Oxidation–abrasion cycles with dead time

Conventions. One cycle starts from bare crystal, grows an oxide of thickness x, strips this oxide completely and ends at bare crystal. The stripping rate R_a is oxide thickness removed per time. The dead time t_d collects the parts of a cycle without growth or stripping: purging the gas, moving the pad, restoring the gas. Premises for all problems: the surface is planar; oxide grows during the gas exposure alone; oxide leaves by stripping alone; stripping stops at the crystal. A, B, R_a, t_d and α are positive constants. Rates V are crystal thickness per total time, dead time included.

PROBLEM 1. Growth law

Ozone oxidises germanium by Ge + 2 O₃ → GeO₂ + 2 O₂. The oxidant crosses three steps in series:
– entry from the gas into the oxide, flux J = h(C* − C_s);
– diffusion through the oxide, flux J = D(C_s − C_i)/x;
– first-order reaction at the crystal, flux J = kC_i.
Here C* is the dissolved concentration in equilibrium with the gas, C_s the one at the outer oxide face, C_i the one at the crystal. The profile is taken as steady at each thickness. The oxide holds n_ox formula units per volume, and each needs q = 2 oxidant molecules. Find x(t) for x(0) = 0.

Solution. Write each step as a concentration drop:
C* − C_s = J/h,  C_s − C_i = Jx/D,  C_i = J/k.
The sum removes C_s and C_i:
J = C*/(1/h + x/D + 1/k).

A flux J makes J/q formula units per area and time, so
dx/dt = J/(q n_ox) = C*/[q n_ox (1/h + 1/k + x/D)].

Multiply numerator and denominator by 2D and define
A = 2D(1/h + 1/k),  B = 2DC*/(q n_ox).
Then
dx/dt = B/(A + 2x).

Separate and integrate from 0 to x:
x² + Ax = Bt.

A is a length, B a length squared per time. The growth rate starts at B/A and falls as x rises. The concentration C* enters B and not A.

PROBLEM 2. Mean removal rate of a cycle

The crystal holds n_c germanium atoms per volume. Find the crystal thickness lost per cycle and the mean removal rate V(x).

Solution. Each GeO₂ unit holds one Ge atom. An oxide of thickness x contains n_ox x Ge atoms per area. They came from a crystal layer of thickness αx with n_c αx = n_ox x, so
α = n_ox/n_c.

The cycle has three durations:
growth t_g = (x² + Ax)/B,
stripping t_s = x/R_a,
dead time t_d.

The mean rate is loss over duration:
V(x) = αx/[(x² + Ax)/B + x/R_a + t_d].

Divide numerator and denominator by x:
V(x) = α/[A/B + 1/R_a + x/B + t_d/x].

The denominator is the time spent per oxide thickness. Two of its terms do not depend on x. The term x/B grows with x, since thick oxide slows its own growth. The term t_d/x falls with x, since a thick oxide spreads the dead time over more material.

PROBLEM 3. Best thickness and maximum rate

Find the x > 0 that maximises V, and show that the maximum is global.

Solution. α is fixed, so V is largest where x/B + t_d/x is smallest. Complete the square:
x/B + t_d/x = 2√(t_d/B) + (x − √(Bt_d))²/(Bx).

Check by expansion: the square over Bx gives x/B − 2√(Bt_d)/B + t_d/x, and √(Bt_d)/B = √(t_d/B).

The last term of the identity is zero at x = √(Bt_d) and positive at every other x > 0. Hence the maximum is global and unique:

x* = √(B t_d),
V* = α/[A/B + 1/R_a + 2√(t_d/B)].

Neither A nor R_a enters x*. Both add a time proportional to x, which costs the same per thickness at every x.

PROBLEM 4. Stopping rule and limits

(a) Find the growth time at the optimum.
(b) Show that growth should stop when the marginal time per oxide thickness equals the mean time per oxide thickness.
(c) Find V* for t_d → 0.

Solution. (a) Insert x*² = Bt_d into the growth law:
t_g* = t_d + A√(t_d/B).
The quadratic part of the growth time equals the dead time. As A > 0, the best growth time exceeds the dead time.

(b) One more unit of oxide thickness costs growth and stripping time
d(t_g + t_s)/dx = (A + 2x)/B + 1/R_a.
At x* this is A/B + 1/R_a + 2√(t_d/B), because x*/B = √(t_d/B). That equals α/V*, the mean time per oxide thickness of the best cycle. Below x* the marginal time is smaller than α/V*; above x* it is larger.

(c) As t_d → 0,
x* → 0 and V* → α/(A/B + 1/R_a).
This limit is the series combination of the initial growth rate B/A and the stripping rate R_a, times α. Any t_d > 0 gives a lower rate, as the term 2√(t_d/B) is positive.

PROBLEM 5. Does it pay to leave some oxide?

Now let stripping stop at a residual thickness w, so that the oxide cycles between w and w + d. The stripping rate stays R_a. Find the best d and the maximum rate.

Solution. The growth time from w to w + d is the integral of (A + 2x)/B:
t_g = [d² + (A + 2w)d]/B.

The residue acts as a larger linear constant, A → A + 2w. The crystal loss per repeated cycle is αd. The solution of Problem 3 carries over with x replaced by d:
d* = √(B t_d),
V*(w) = α/[A/B + 1/R_a + 2√(t_d/B) + 2w/B].

The best increment is unchanged, while the rate falls for every w > 0. Under these premises full stripping, w = 0, gives the highest rate.

PROBLEM 6. Tolerance on thickness

Full stripping again. Let r = x/x*. Find V/V* as a function of r, and the range of r in which the rate is at least (1 − ε)V*, with 0 < ε < 1.

Solution. With x = r√(Bt_d),
x/B + t_d/x = √(t_d/B)(r + 1/r).

Let S = A/B + 1/R_a + 2√(t_d/B) = α/V*, and let φ = 2√(t_d/B)/S. Then
V*/V = 1 + φ[(r + 1/r)/2 − 1].

The right side is unchanged under r → 1/r. Half the best thickness and twice the best thickness therefore give the same rate.

The condition V ≥ (1 − ε)V* means V*/V ≤ 1/(1 − ε), or
(r + 1/r)/2 ≤ c,  c = 1 + ε/[(1 − ε)φ].

The limits solve r² − 2cr + 1 = 0:
r± = c ± √(c² − 1),  r₊r₋ = 1.

A smaller φ gives a larger c and a wider window.

PROBLEM 7. Which improvement pays?

Let the operator reset x to the optimum after each change. Find the relative change of V* for small relative changes of t_d, R_a and the dissolved oxidant concentration C*, each with the other two and h, k, D fixed.

Solution. The best cycle lasts T* = x*S. Differentiate ln V* = ln α − ln S.

Dead time:
∂ln V*/∂ln t_d = −√(t_d/B)/S = −t_d/T*,
since x*√(t_d/B) = t_d.

Stripping rate:
∂ln V*/∂ln R_a = (1/R_a)/S = t_s*/T*,
since t_s* = x*/R_a.

Concentration: by Problem 1, B is proportional to C* and A is independent of it. So
∂ln V*/∂ln C* = ∂ln V*/∂ln B = [A/B + √(t_d/B)]/S = t_g*/T*.

Each sensitivity has the size of the share of cycle time taken by that step. The three shares add up to 1. For small equal relative improvements, the longest step pays most.

PROBLEM 8. Growth constants from two readings

Two oxides grown from bare crystal under the same conditions reach x₁ at t₁ and x₂ at t₂, with x₂ > x₁. Find A and B.

Solution. The growth law gives two linear equations:
x₁² + Ax₁ = Bt₁,
x₂² + Ax₂ = Bt₂.

To remove A, multiply the first by x₂ and the second by x₁, then subtract the first from the second:
B = x₁x₂(x₂ − x₁)/(x₁t₂ − x₂t₁).

To remove B, multiply the first by t₂ and the second by t₁, then subtract:
A = (x₂²t₁ − x₁²t₂)/(x₁t₂ − x₂t₁).

Positive constants require t₂/t₁ between x₂/x₁ and (x₂/x₁)². The lower bound is purely linear growth, the upper bound purely quadratic growth.

PROBLEM 9. Ozone oxidation of germanium with brief stripping

A model germanium wafer is oxidised by ozone and stripped mechanically. The exercise sets two growth readings: 1 nm after 6 s and 3 nm after 30 s. The dead time is 8 s per cycle. Assumed model parameters are the stripping rate R_a = 2 nm/s, the oxide density n_ox = 2.1 × 10²² cm⁻³ (formula units) and the crystal density n_c = 4.4 × 10²² cm⁻³ (atoms). All results below belong to this model.

(a) Find the best cycle and its removal rate.
(b) Compare it with half and twice the best thickness.
(c) Find the thickness window for a rate loss of at most 5 %.
(d) Compare three changes: halving t_d, doubling R_a, doubling C*.
(e) Find the maximum rate if a residue of 0.5 nm stays after each strip.

Solution. (a) Problem 8 gives
A = 2 nm,  B = 0.500 nm²/s.
Problem 2 gives α = 0.477.

The best thickness is
x* = √(Bt_d) = 2 nm.

The durations of the best cycle are
growth 16 s,
stripping 1 s,
dead time 8 s,
total T* = 25 s.
Stripping is the shortest of the three steps.

The time per oxide thickness has the parts
A/B = 4 s/nm,
1/R_a = 0.500 s/nm,
2√(t_d/B) = 8 s/nm.
Their sum is S = 12.5 s/nm, so
V* = α/S = 0.0382 nm/s.

Each cycle removes αx* = 0.955 nm of crystal. Division by T* returns the same V*.

(b) Mean rates from Problem 2:
x = x*/2 = 1 nm: cycle 14.5 s, V = 0.0329 nm/s;
x = x* = 2 nm: cycle 25 s, V = 0.0382 nm/s;
x = 2x* = 4 nm: cycle 58 s, V = 0.0329 nm/s.
The first and last rates agree, as the symmetry r → 1/r demands.

The oxide thickness x is varied in the plot of V(x) for dead times of 2 s, 8 s and 32 s, with A, B, R_a and α fixed at the values of the model wafer. Each of these three curves has a single maximum and falls more gently on the thick side than on the thin side. A fourfold dead time doubles the best thickness and lowers the maximum rate, so the peaks move down along the curve of maxima.

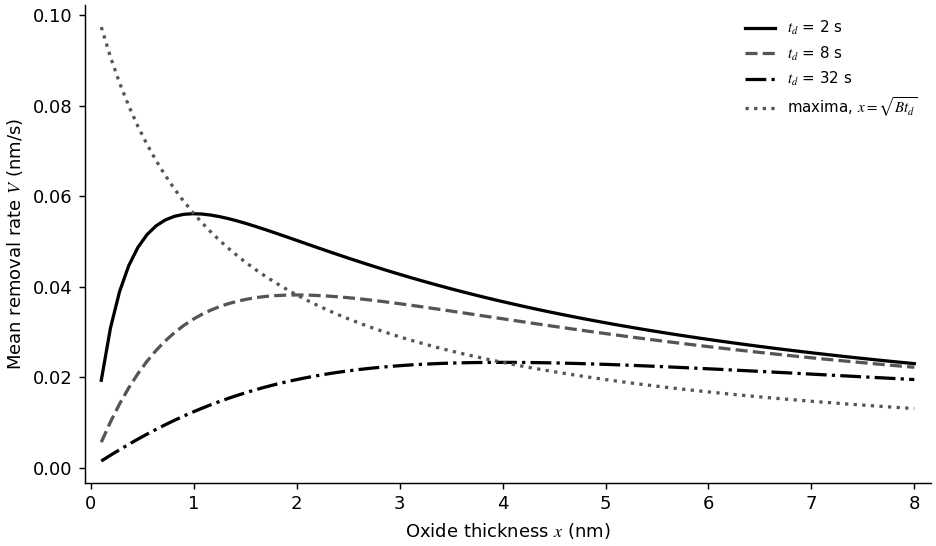

(c) Here φ = 0.640 and c = 1.08. The limits are r₋ = 0.668 and r₊ = 1.50. The oxide may be between 1.34 nm and 2.99 nm thick. By the growth law the exposure may last between 8.92 s and 29.9 s.

(d) The time shares are 64 % for growth, 4 % for stripping and 32 % for dead time. For changes by a factor of 2, insert the new values into the formula for V*, with x reset to its new optimum:
halved t_d: V* rises by 23.1 %;
doubled R_a: V* rises by 2.04 %;
doubled C*: V* rises by 53.2 %.
The order of the gains follows the order of the time shares. Doubling C* doubles B, so the best thickness moves to √2 x* = 2.83 nm.

(e) The residue adds 2w/B = 2 s/nm to S. The maximum rate becomes 0.0329 nm/s, which is 13.8 % below V*.

PROBLEM 10. A whole number of cycles

The same wafer must lose H = 5 nm of crystal in N complete cycles, each ending with full stripping. Find the N and the oxide thickness per cycle that need the least total time.

Solution. The oxide thicknesses x_j of the cycles must add up to X = H/α. The total time is
T_N = Nt_d + X(A/B + 1/R_a) + (Σ x_j²)/B.

For fixed N, the Cauchy–Schwarz inequality gives Σ x_j² ≥ X²/N, with equality for equal thicknesses. So x_j = X/N and
T_N = Nt_d + X(A/B + 1/R_a) + X²/(NB).

One more cycle changes the time by
T_(N+1) − T_N = t_d − X²/[BN(N + 1)].

This difference rises with N. The best N is the smallest whole number for which it is not negative:
N(N + 1) ≥ X²/(Bt_d) = (X/x*)².

Here X = 10.5 nm and X/x* = 5.24. The condition gives N = 5 cycles, each with an oxide of 2.10 nm.

The total time is 131.04 s. One cycle fewer would need 134.02 s, one cycle more 131.73 s.

The bound from the maximum rate is H/V* = 130.95 s. Rounding to whole cycles costs 0.091 s. The optimum x* = √(Bt_d) thus fixes the cycle count, and the whole-number condition sets the final thickness per cycle.